\section{Constant interface concentration under a parabolically growing oxide: a model with three functions}

Boron is supplied from the gas while silicon oxidises in dry oxygen at 1200~$^\circ$C. The model of this process has three basis functions with three constant amplitudes. It gives a constant dopant concentration at the moving interface, and it solves the full diffusion problem stated below.

\subsection{Premises and conventions}

Growth starts at $t=0$ on bare, undoped silicon. The oxide thickness is
\begin{equation}
 s(t)=\sqrt{Bt},\qquad \dot s=\frac{\sqrt B}{2\sqrt t},
 \label{eq:growth}
\end{equation}
where $B$ is the parabolic rate constant. A unit thickness of oxide consumes a thickness $a$ of silicon. The temperature is fixed, and the diffusivities $D_{\rm ox}$ and $D_{\rm Si}$ are constants, independent of concentration.

Two coordinates are used, each at rest in its own solid. In the oxide, $x$ is the depth below the free surface, so that the oxide occupies $0<x<s$. In the silicon, $y$ is the depth below the original silicon surface, so that the remaining silicon occupies $y>as$. New oxide forms at the interface, and the oxide already present moves rigidly with the free surface. Neither diffusion equation therefore contains a drift term:
\begin{equation}
 \frac{\partial C_{\rm ox}}{\partial t}=D_{\rm ox}\frac{\partial^2 C_{\rm ox}}{\partial x^2},\qquad
 \frac{\partial C_{\rm Si}}{\partial t}=D_{\rm Si}\frac{\partial^2 C_{\rm Si}}{\partial y^2}.
 \label{eq:diffusion}
\end{equation}

The gas fixes $C_{\rm ox}(0,t)=C_0$. Let $C_i=C_{\rm ox}(s,t)$ be the interface concentration on the oxide side. Local segregation equilibrium sets the silicon side to $C_{\rm Si}(as,t)=kC_i$, so that $k$ is the ratio of the silicon value to the oxide value. It is assumed that $0<ka\le 1$.

The remaining condition is conservation of dopant at the interface. Fluxes are positive into the wafer: $J_{\rm ox}=-D_{\rm ox}\,\partial C_{\rm ox}/\partial x$ at $x=s$, and $J_{\rm Si}=-D_{\rm Si}\,\partial C_{\rm Si}/\partial y$ at $y=as$. The new oxide takes up $C_i\dot s$ per unit area and time, and the consumed silicon releases $kC_i\,a\dot s$. Hence
\begin{equation}
 J_{\rm ox}=J_{\rm Si}+(1-ka)\,C_i\,\dot s .
 \label{eq:balance}
\end{equation}

\subsection{Three functions and three amplitudes}

The model consists of the profiles
\begin{equation}
 C_{\rm ox}=\alpha_1+\alpha_2\,{\rm erf}\frac{x}{2\sqrt{D_{\rm ox}t}},\qquad
 C_{\rm Si}=\alpha_3\,{\rm erfc}\frac{y}{2\sqrt{D_{\rm Si}t}}
 \label{eq:ansatz}
\end{equation}
with constant $\alpha_1,\alpha_2,\alpha_3$. Each function satisfies its equation in (\ref{eq:diffusion}). As $t\to0$ the silicon profile vanishes at every $y>0$, which is the initial condition.

At the interface the arguments of the error functions are
\begin{equation}
 p=\sqrt{\frac{B}{4D_{\rm ox}}},\qquad r=a\sqrt{\frac{B}{4D_{\rm Si}}} .
 \label{eq:pr}
\end{equation}
Both are independent of time, because the interface and the diffusion lengths grow as $\sqrt t$. Differentiating (\ref{eq:ansatz}) gives the interface fluxes
\begin{equation}
 J_{\rm ox}=-\frac{\alpha_2}{\sqrt t}\sqrt{\frac{D_{\rm ox}}{\pi}}\,e^{-p^2},\qquad
 J_{\rm Si}=\frac{\alpha_3}{\sqrt t}\sqrt{\frac{D_{\rm Si}}{\pi}}\,e^{-r^2}.
 \label{eq:fluxes}
\end{equation}
With the abbreviations
\begin{equation}
 G=\sqrt{\frac{D_{\rm ox}}{\pi}}\,\frac{e^{-p^2}}{{\rm erf}\,p},\qquad
 H=\sqrt{\frac{D_{\rm Si}}{\pi}}\,\frac{e^{-r^2}}{{\rm erfc}\,r},\qquad
 q=\frac{\sqrt B}{2}(1-ka),
 \label{eq:GHq}
\end{equation}
every term of (\ref{eq:balance}) carries the factor $1/\sqrt t$, which cancels. The surface condition, segregation and conservation become, in this order,
\begin{equation}
 \left(\begin{array}{ccc}
 1&0&0\\
 k&k\,{\rm erf}\,p&-{\rm erfc}\,r\\
 q&(G+q)\,{\rm erf}\,p&H\,{\rm erfc}\,r
 \end{array}\right)
 \left(\begin{array}{c}\alpha_1\\ \alpha_2\\ \alpha_3\end{array}\right)
 =\left(\begin{array}{c}C_0\\0\\0\end{array}\right).
 \label{eq:matrix}
\end{equation}
The determinant is
\begin{equation}
 \Delta={\rm erf}\,p\;{\rm erfc}\,r\;(G+kH+q).
 \label{eq:det}
\end{equation}
It is positive, since $G$, $H$ and $k$ are positive and $q\ge0$. The amplitudes are therefore unique:
\begin{equation}
 \alpha_1=C_0,\qquad
 \alpha_2=-\frac{C_0-C_i}{{\rm erf}\,p},\qquad
 \alpha_3=\frac{kC_i}{{\rm erfc}\,r},
 \label{eq:amplitudes}
\end{equation}
with
\begin{equation}
 C_i=\alpha_1+\alpha_2\,{\rm erf}\,p
 =C_0\,\frac{G}{G+kH+\frac{\sqrt B}{2}(1-ka)} .
 \label{eq:result}
\end{equation}
No time remains in this expression. Because $kH+q>0$, the interface value lies between zero and $C_0$.

None of the three functions can be dropped while $C_0>0$. Without the constant, the surface concentration is zero. Without the error function, the oxide is uniform at $C_0$ and $J_{\rm ox}=0$, whereas (\ref{eq:balance}) then demands $(kH+q)C_0=0$. Without the complementary error function, segregation gives $C_i=0$, and conservation gives $\alpha_2=0$; the oxide is then uniform at $C_i=0$, which contradicts the surface condition. Within this set of functions the model is therefore the smallest one.

\subsection{Numbers}

The model system has the assumed parameters $B=$~12~nm$^2$/s, $D_{\rm ox}=$~2~nm$^2$/s, $D_{\rm Si}=$~100~nm$^2$/s, $k=$~0.4 and $a=$~0.44. All numerical results below belong to this model. Concentrations are given relative to $C_0$, which scales out of the linear system.

Equation (\ref{eq:pr}) gives $p=$~1.22 and $r=$~0.0762. The three terms in the denominator of (\ref{eq:result}), divided by $\sqrt B$ to make them pure numbers, are
\begin{center}
\begin{tabular}{lc}
\hline
Term & Value\\
\hline
$G/\sqrt B$ & 0.0561\\
$kH/\sqrt B$ & 0.709\\
$q/\sqrt B$ & 0.412\\
\hline
\end{tabular}
\end{center}
Their combination gives $C_i/C_0=$~0.0476. The amplitudes are $\alpha_1/C_0=1$, $-\alpha_2/C_0=$~1.04 and $\alpha_3/C_0=$~0.0208. Direct numerical inversion of (\ref{eq:matrix}) gives $C_i/C_0=$~0.0476.

Of the flux that reaches the interface through the oxide, the fraction $kH/(kH+q)$ balances diffusion into the silicon; its value is 0.632. The remainder is the net demand of the moving interface, namely uptake by new oxide less release from consumed silicon. Both contributions fall as $1/\sqrt t$, so their ratio is constant.

How does the constant interface concentration depend on the rate of oxide growth? The plot shows $C_i/C_0$ from (\ref{eq:result}) against $B$ for three values of $k$, with $D_{\rm ox}=$~2~nm$^2$/s, $D_{\rm Si}=$~100~nm$^2$/s and $a=$~0.44 held fixed. Each curve falls towards zero as growth becomes faster, and at the same $B$ a larger $k$ gives a lower interface concentration on the oxide side.

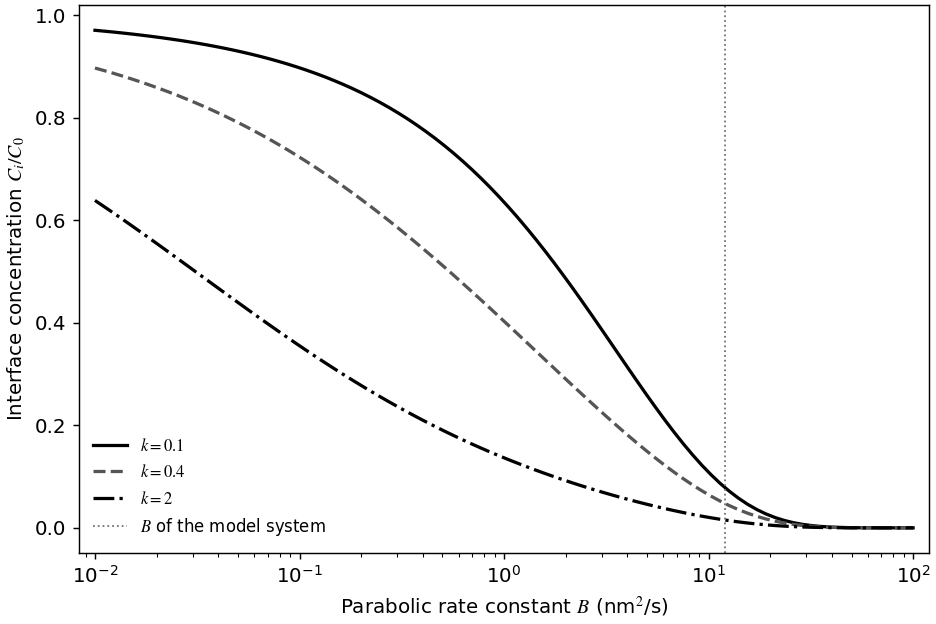

\subsection{Comparison with the full problem}

\paragraph{Dopant inventory.}
The interface value can also be found from the total amount of dopant, without using (\ref{eq:balance}). Put $c=C_i/C_0$. Integration of the profiles gives the amounts per unit area in oxide and silicon,
\begin{equation}
 Q_{\rm ox}=C_0s\,[1-(1-c)I_0],\qquad
 Q_{\rm Si}=C_0s\,kc\,J_0,
 \label{eq:doses}
\end{equation}
where
\begin{equation}
 I_0=1-\frac{1-e^{-p^2}}{\sqrt\pi\,p\,{\rm erf}\,p},\qquad
 J_0=a\left(\frac{e^{-r^2}}{\sqrt\pi\,r\,{\rm erfc}\,r}-1\right).
 \label{eq:IJ}
\end{equation}
The flux through the free surface, integrated from $0$ to $t$, supplies
\begin{equation}
 Q_{\rm in}=C_0s\,(1-c)S_0,\qquad
 S_0=\frac{1}{\sqrt\pi\,p\,{\rm erf}\,p}.
 \label{eq:supply}
\end{equation}
The definitions in (\ref{eq:GHq}) imply
\begin{equation}
 I_0+S_0=1+\frac{2G}{\sqrt B},\qquad J_0=\frac{2H}{\sqrt B}-a .
 \label{eq:relations}
\end{equation}
Setting $Q_{\rm ox}+Q_{\rm Si}=Q_{\rm in}$ then yields
\begin{equation}
 c\left(1-ka+\frac{2kH}{\sqrt B}\right)=(1-c)\frac{2G}{\sqrt B},
 \label{eq:inventory}
\end{equation}
which is (\ref{eq:result}) again. With the integrals evaluated by quadrature and the balance solved by a root search, the model parameters give $C_i/C_0=$~0.0476.

The following table evaluates the profiles and amounts at two times. Amounts divided by $C_0$ are lengths.
\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Earlier time & Later time\\
\hline
$t$ (s) & 900 & 3600\\
$s$ (nm) & 104 & 208\\
$C_{\rm ox}(s,t)/C_0$ & 0.0476 & 0.0476\\
$C_{\rm Si}(as,t)/C_0$ & 0.0191 & 0.0191\\
$Q_{\rm ox}/C_0$ (nm) & 43.6 & 87.2\\
$Q_{\rm Si}/C_0$ (nm) & 6.15 & 12.3\\
$Q_{\rm in}/C_0$ (nm) & 49.7 & 99.5\\
\hline
\end{tabular}
\end{center}
The later time is four times the earlier one. Thickness and all amounts double, while both interface concentrations stay the same.

\paragraph{Uniqueness.}
The profiles (\ref{eq:ansatz}) assumed constant amplitudes. It remains to show that the full problem has no other solution, with a time-dependent interface value. Let $u$ and $v$ be the differences of two solutions in oxide and silicon. They satisfy (\ref{eq:diffusion}), $u(0,t)=0$, $v(as,t)=ku_i$ with $u_i=u(s,t)$, and (\ref{eq:balance}) with $C_i$ replaced by $u_i$. Define
\begin{equation}
 E(t)=\frac12\int_0^s u^2\,dx+\frac1{2k}\int_{as}^{\infty}v^2\,dy .
 \label{eq:energy}
\end{equation}
The solutions considered are smooth for $t>0$, their differences decay deep in the silicon so that the integrals converge and the boundary terms at infinity vanish, and $E\to0$ as $t\to0$.

Differentiating $E$, including its moving limits, and integrating by parts gives
\begin{eqnarray}
 \dot E&=&\frac12(1-ka)\dot s\,u_i^2+u_i\,(j_{\rm Si}-j_{\rm ox})\nonumber\\
 &&-D_{\rm ox}\int_0^s\left(\frac{\partial u}{\partial x}\right)^2dx
 -\frac{D_{\rm Si}}{k}\int_{as}^{\infty}\left(\frac{\partial v}{\partial y}\right)^2dy ,
 \label{eq:edot}
\end{eqnarray}
where $j_{\rm ox}$ and $j_{\rm Si}$ are the interface fluxes of $u$ and $v$. Conservation gives $j_{\rm Si}-j_{\rm ox}=-(1-ka)\dot s\,u_i$. The first line of (\ref{eq:edot}) thus equals $-\frac12(1-ka)\dot s\,u_i^2$, which is not positive for $ka\le1$. The second line is not positive either. Hence $E$ cannot increase from its initial limit of zero; since $E\ge0$, it remains zero, and the two solutions coincide.

The three-function model is therefore the solution of the full problem in this class. Under the stated premises, the interface concentration (\ref{eq:result}) is constant from the start of growth.